# The bias ramp that keeps the ion energy constant on an insulating wafer

Consider a plasma step in the atomic layer deposition of TiO₂ on a fused silica wafer, with the bias applied to an electrode beneath the wafer. Ions that land on the film cannot pass through the insulator. Their charge collects on the surface and changes the voltage that accelerates later ions. We derive the electrode waveform that cancels this change, first from Gauss's law and charge conservation, then from a minimum principle. At each **Predict**, write down an answer before reading on.

## Model and conventions

The coordinate $x$ points from the electrode towards the plasma. The electrode lies at $x=-d$ and has potential $V(t)$. The wafer (thickness $d_w$, relative permittivity $\varepsilon_w$) and the film ($d_f$, $\varepsilon_f$) fill the region $-d<x<0$. The exposed surface at $x=0$ has potential $V_s$. The sheath extends from there to $x=s$, and beyond it lies plasma at potential $V_p$.

Potentials are measured from ground, and charges and capacitances are per unit area. Units are SI, and $e$ is the positive elementary charge. The sheath voltage is

$$U=V_p-V_s .$$

The bias phase lasts from $t=0$ to $t=T$ and starts with $U=U_0$. The symbol $\Delta$ denotes a change since $t=0$. Both derivations use five premises.

1. The system is planar, and electrostatics holds at each instant.
2. Wafer and film are linear insulators without leakage or internal free charge. Their thicknesses and permittivities are fixed during the bias phase.
3. The plasma potential $V_p$ is constant.
4. Positive ions deliver a constant current density of magnitude $J$ to the surface. The voltage $U$ stays positive, and no electrons reach or leave the surface during the phase.
5. The ions are singly charged, enter the sheath with a fixed energy $E_0$ and cross it without collisions. The crossing is treated as instantaneous.

By premise 5 an ion arrives with energy

$$E_i=E_0+eU , \tag{1}$$

so constant ion energy means constant $U$.

> **Predict.** The electrode is held at a fixed negative potential. Does the ion energy rise or fall with time? Which way must the electrode potential move to compensate?

The arriving positive charge raises $V_s$, which lowers $U$ and the ion energy. Compensation requires the electrode to become steadily more negative. The two routes below determine the rate.

## Route A: Gauss's law and charge conservation

### A1. The field in the stack

Let $D$ be the $x$ component of the electric displacement and $\phi$ the potential, so that $D=-\varepsilon_0\varepsilon\,\partial\phi/\partial x$.

> **Predict.** Which is the same in wafer and film, the electric field or the displacement?

With no free charge inside the stack, Gauss's law gives $\partial D/\partial x=0$. The displacement therefore has one value, $D_-$, in both layers. Adding the potential drops across them gives

$$V-V_s=D_-\left(\frac{d_w}{\varepsilon_0\varepsilon_w}+\frac{d_f}{\varepsilon_0\varepsilon_f}\right).$$

The bracket defines the reciprocal of the series capacitance:

$$\frac1{C_d}=\frac{d_w}{\varepsilon_0\varepsilon_w}+\frac{d_f}{\varepsilon_0\varepsilon_f},\qquad D_-=C_d\,(V-V_s). \tag{2}$$

### A2. The field in the sheath

Let the sheath hold a net positive charge $Q$, and let the field vanish at its plasma edge. Gauss's law across the sheath gives $0-D_+=Q$, where $D_+$ is the displacement just above the surface. Thus $D_+=-Q$: the field points towards the wafer.

We take $Q$ to be an increasing function of the instantaneous sheath voltage, and define the differential sheath capacitance

$$C_s=\frac{dQ}{dU}>0 .$$

### A3. The charge on the surface

The free surface charge $\sigma$ equals the jump in displacement, $D_+-D_-$. With $V_s=V_p-U$ this reads

$$\sigma=-Q(U)+C_d\,(V_p-U-V). \tag{3}$$

> **Predict.** Differentiate Eq. (3) with respect to time. Which capacitance multiplies $dU/dt$, and which multiplies $dV/dt$?

Premises 2 and 4 give $d\sigma/dt=J$. The chain rule gives $dQ/dt=C_s\,dU/dt$, and $V_p$ is constant. Therefore

$$J=-C_s\frac{dU}{dt}-C_d\frac{dU}{dt}-C_d\frac{dV}{dt},$$

or

$$(C_d+C_s)\frac{dU}{dt}=-J-C_d\frac{dV}{dt}. \tag{4}$$

The sum $C_d+C_s$ multiplies $dU/dt$ because a change of surface potential changes the voltage across both the stack and the sheath. The electrode acts through $C_d$.

### A4. The ramp

> **Predict.** Does the slope that keeps $U$ constant depend on the sheath capacitance?

Since $C_d+C_s$ is positive, $U$ is constant when the right side of Eq. (4) vanishes, and changes when it does not. The necessary and sufficient condition is

$$\boxed{\frac{dV}{dt}=-\frac{J}{C_d}} \tag{5}$$

The sheath capacitance has dropped out. At constant $U$ the sheath charge is constant, so all the arriving charge goes into raising the voltage across the stack. The electrode supplies that extra voltage by moving down at the same rate. For a given initial surface charge and plasma potential, the starting value of $V$ sets the ion energy through Eq. (3), and the slope preserves it.

### A5. The flat bias

Now set $dV/dt=0$. Equation (4) becomes $dU/dt=-J/(C_d+C_s)$, which is negative. Multiplying by $C_d+C_s$ and integrating over the phase, with $U_T=U(T)$, gives

$$C_d\,(U_0-U_T)+Q(U_0)-Q(U_T)=JT. \tag{6}$$

> **Predict.** Is the loss of ion energy larger or smaller than $eJT/C_d$?

Because $U_T<U_0$ and $Q$ increases with $U$, the difference $Q(U_0)-Q(U_T)$ is positive. The first term of Eq. (6) is then less than $JT$, and Eq. (1) gives

$$0<-\Delta E_i<\frac{eJT}{C_d}. \tag{7}$$

For a small drift, expand $Q$ to first order about $U_0$, writing $C_{s0}=C_s(U_0)$. Equation (6) becomes $(C_d+C_{s0})(U_0-U_T)=JT$, so

$$\boxed{\Delta E_i\simeq-\frac{eJT}{C_d+C_{s0}}\;\longrightarrow\;-\frac{eJT}{C_d}\quad\text{for }C_{s0}\ll C_d} \tag{8}$$

The short form $eJT/C_d$ is the upper bound of Eq. (7), approached when the sheath capacitance is small compared with that of the stack. To first order the energy falls linearly in time. Since the flux is constant, the ions of one phase are spread uniformly over an energy interval of width $|\Delta E_i|$.

### A6. A drift of finite size

To solve Eq. (6) beyond first order we need a definite $Q(U)$. As a model for this relation, take a sheath of fixed, uniform charge density $\rho$ with a movable edge. Its field has magnitude $\rho(s-x)/\varepsilon_0$, and integration from $0$ to $s$ gives

$$U=\frac{\rho s^2}{2\varepsilon_0},\qquad Q=\rho s,\qquad C_s=\frac{dQ/ds}{dU/ds}=\frac{\varepsilon_0}{s}.$$

With initial thickness $s_0$, it follows that $C_{s0}=\varepsilon_0/s_0$ and $Q=2C_{s0}\sqrt{U_0U}$. Introduce

$$y=\sqrt{\frac{U_T}{U_0}},\qquad r=\frac{C_{s0}}{C_d},\qquad \delta=\frac{JT}{C_dU_0}.$$

Dividing Eq. (6) by $C_dU_0$ gives the quadratic $1-y^2+2r(1-y)=\delta$. The root with $y=1$ at $\delta=0$ is

$$y=\sqrt{(1+r)^2-\delta}-r,\qquad \Delta E_i=-eU_0\,(1-y^2). \tag{9}$$

Premise 4 requires $y>0$, which means $\delta<1+2r$. Expansion in $\delta$ gives

$$1-y^2=\frac{\delta}{1+r}-\frac{r\,\delta^2}{4(1+r)^3}+\dots \tag{10}$$

The first term reproduces Eq. (8). The second reduces the loss, because the sheath thins as $U$ falls and its capacitance grows.

## Route B: a minimum principle

This route starts again from the five premises. It compares two instants, $0$ and $t$, and finds the change of potential by minimising a functional.

### B1. The problem for the change of potential

Represent the plasma by a conducting plane at the fixed position $x=s_0$ and at potential $V_p$. Hold the space charge between this plane and the surface fixed, and give that region relative permittivity 1. Define

$$u(x)=\phi(x,t)-\phi(x,0).$$

> **Predict.** Which charges act as sources of $u$, and what are its boundary values?

Electrostatics in a fixed geometry with linear media obeys superposition. The sheath space charge and the initial surface charge are common to both instants, so they cancel in the difference. What remains is the sheet of ions that has landed in between: $Jt/e$ ions per unit area, carrying charge $Jt$ at $x=0$. The boundary values are $u(-d)=\Delta V$ and $u(s_0)=0$.

Dirichlet's principle applies to linear media of positive permittivity with prescribed boundary potentials. It states that, among continuous, piecewise smooth functions with these boundary values, the electrostatic solution minimises

$$G[u]=\frac12\int_{-d}^{s_0}\varepsilon_0\varepsilon(x)\,u'^2\,dx-Jt\,u(0), \tag{11}$$

where the prime denotes $d/dx$. We minimise in two stages: first over the shape of $u$ at a fixed surface value $w=u(0)$, then over $w$.

### B2. The best shape

> **Predict.** A given potential difference is to be shared between two layers so that the integral in Eq. (11) is least. Which layer takes the steeper slope?

Across the stack the function $u$ changes by $w-\Delta V$. Write $u'$ as the product of $\sqrt{\varepsilon_0\varepsilon}\,u'$ and $1/\sqrt{\varepsilon_0\varepsilon}$. The Cauchy–Schwarz inequality then gives

$$(w-\Delta V)^2=\left(\int_{-d}^0u'\,dx\right)^2\le\int_{-d}^0\varepsilon_0\varepsilon\,u'^2\,dx\;\int_{-d}^0\frac{dx}{\varepsilon_0\varepsilon}.$$

Equality holds when the two factors are proportional, that is, when $u'\propto1/\varepsilon$. The layer of lower permittivity takes the steeper slope. The least contribution of the stack to $G$ is therefore

$$\tfrac12C_d\,(w-\Delta V)^2,\qquad \frac1{C_d}=\int_{-d}^0\frac{dx}{\varepsilon_0\varepsilon(x)}.$$

For two uniform layers this integral equals the sum in Eq. (2), so both routes arrive at the same $C_d$.

The same inequality applies between $0$ and $s_0$, where $u$ changes by $-w$. The permittivity there is uniform, so the best shape is the straight line $u=w(1-x/s_0)$. It contributes $\tfrac12C_{s0}w^2$, where in this route $C_{s0}$ denotes the geometric capacitance $\varepsilon_0/s_0$.

### B3. The best surface value

The functional has now been reduced to a function of one variable:

$$G(w)=\tfrac12C_d\,(w-\Delta V)^2+\tfrac12C_{s0}\,w^2-Jt\,w .$$

> **Predict.** The first term favours $w=\Delta V$, the second favours $w=0$, and the third favours large $w$. Where is the minimum?

Setting the derivative to zero gives $C_d(w-\Delta V)+C_{s0}w-Jt=0$. The second derivative, $C_d+C_{s0}$, is positive, so the minimum lies at

$$w=\frac{C_d\,\Delta V+Jt}{C_d+C_{s0}}. \tag{12}$$

Since $V_p$ is constant, $\Delta U=-w$ and $\Delta E_i=-ew$.

### B4. The two waveforms

> **Predict.** Use Eq. (12) to find the waveform for constant ion energy, and then the drift under a flat bias.

Constant ion energy requires $w=0$ at each $t$. The numerator must vanish, so

$$V(t)=V(0)-\frac{Jt}{C_d}.$$

Its slope is $-J/C_d$, in agreement with Eq. (5). With $w=0$, the function $u$ vanishes throughout the sheath. The ions then move in an unchanged field, and a sheath that was stationary at $t=0$ can remain so. For the ramp, the fixed sheath of step B1 is thus self-consistent.

For a flat bias, put $\Delta V=0$ and $t=T$ in Eq. (12):

$$\Delta E_i=-\frac{eJT}{C_d+C_{s0}}.$$

This is Eq. (8) when $C_s(U_0)=\varepsilon_0/s_0$, as for the uniform sheath of step A6. The limit for $C_{s0}\ll C_d$ is $-eJT/C_d$ in both routes.

## A worked case: TiO₂ on a silica wafer

Take a wafer 0.5 mm thick, and represent fused silica by a model insulator with an assumed relative permittivity of 4. Treat the film as insulating rutile, 20 nm thick, with its $c$ axis normal to the surface. The compiled static dielectric constant along that axis is 170 (Crystal data cards).

Assume the uniform sheath of step A6, an ion current density of 0.1 mA/cm², an initial sheath voltage of 100 V and an initial sheath thickness of 3 mm. The bias phase lasts 3 µs. The results below belong to this model.

Equation (2) gives $C_d$ = 7.08 pF/cm². Equation (5) then requires a slope of −14.1 V/µs, so the electrode falls by 42.4 V during the phase. The sheath has $C_{s0}$ = 0.295 pF/cm², which gives $r$ = 0.0417 and $\delta$ = 0.424.

With a flat bias instead of the ramp, the ion energy falls by the following amounts.

| Formula | Loss of ion energy (eV) |
|---|---|
| Upper bound $eJT/C_d$, Eq. (7) | 42.4 |
| First order, Eq. (8) or (12) | 40.7 |
| Uniform sheath with moving edge, Eq. (9) | 40.5 |

Here, including the sheath capacitance changes the result more than letting the edge move does.

Steps A5 and A6 give the loss under a flat bias for any ratio $r=C_{s0}/C_d$, and the figure plots it against $r$ at fixed $U_0$ = 100 V and $\delta$ = 0.424. For small $r$, as in the worked case at $r$ = 0.0417, the loss lies close to the upper bound of 42.4 eV, and it falls well below that bound once the sheath capacitance is comparable with that of the stack. The result with a moving edge stays just below the first-order result over the whole range.

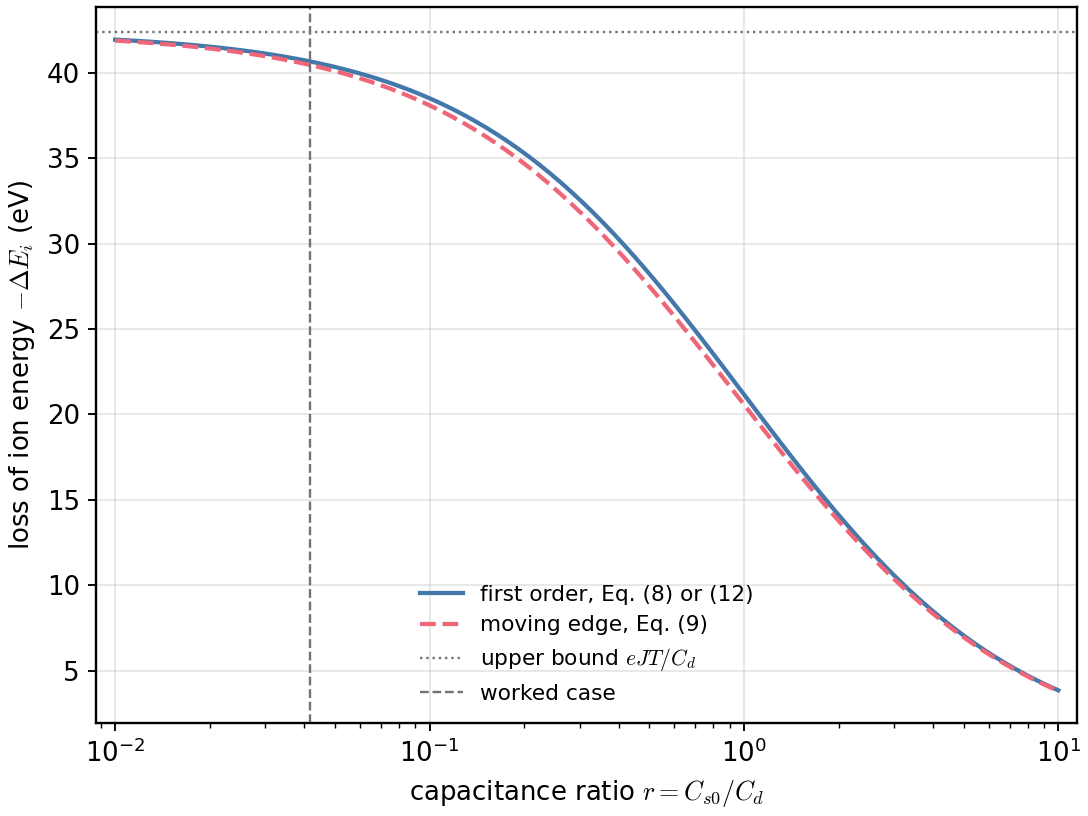

> **Predict.** Must the slope be retuned as the TiO₂ grows from zero to its full thickness?

By Eqs. (2) and (5), the film steepens the required slope by the fraction $\varepsilon_wd_f/(\varepsilon_fd_w)$, which is 9.41 × 10⁻⁷. For any film with $\varepsilon_f\ge1$ at this thickness, the fraction is at most 1.60 × 10⁻⁴. The slope set for the bare wafer therefore stays correct to better than one part in a thousand, whatever the film's permittivity in that range.

> **Predict.** An assumed vacuum gap of 20 µm separates the wafer from the electrode, but the slope is left unchanged. Does the ion energy rise or fall?

A gap of width $g$ adds a series layer, so the capacitance becomes $C_d'$ with $1/C_d'=1/C_d+g/\varepsilon_0$. The required slope is now −16.4 V/µs, and the old ramp is too shallow. Inserting $C_d'$ and the old excursion $\Delta V=-JT/C_d$ in Eq. (12) gives

$$\Delta E_i=-\frac{eJT\,(1-C_d'/C_d)}{C_d'+C_{s0}}.$$

The ion energy falls by 6.46 eV.

## What each route assumes

**Both routes** rest on premises 1 to 5. They are independent as methods, but their agreement does not test these shared premises.

Premises 2 and 4 make the deposited charge equal to $Jt$. They cover a single bias phase: for periodic operation, the charge $JT$ must be removed between phases. Premise 3 lets a change of surface potential stand for a change of sheath voltage. If $V_p$ varies while $Q(U)$ keeps its form, differentiating Eq. (3) at constant $U$ gives $dV/dt=dV_p/dt-J/C_d$ instead.

Premise 5 converts voltage into energy through Eq. (1). Under the ramp, $U$ does not change during a crossing.

**Route A** adds that the field vanishes at the sheath edge and that the sheath charge is an increasing function of the instantaneous voltage. The form of that function is not needed for the ramp (5) or the bound (7). Equation (8) needs a drift small enough for $Q(U)$ to be linearised. Equation (9) needs the uniform sheath and $\delta<1+2r$.

**Route B** adds a fixed sheath boundary and a fixed space charge, which permit superposition and Dirichlet's principle. It needs no charge–voltage relation and no particular profile of the space charge. For the ramp these added premises are self-consistent, as step B4 showed. For a flat bias they leave out the motion of the edge, so Route B yields the first term of Eq. (10) and omits the higher ones.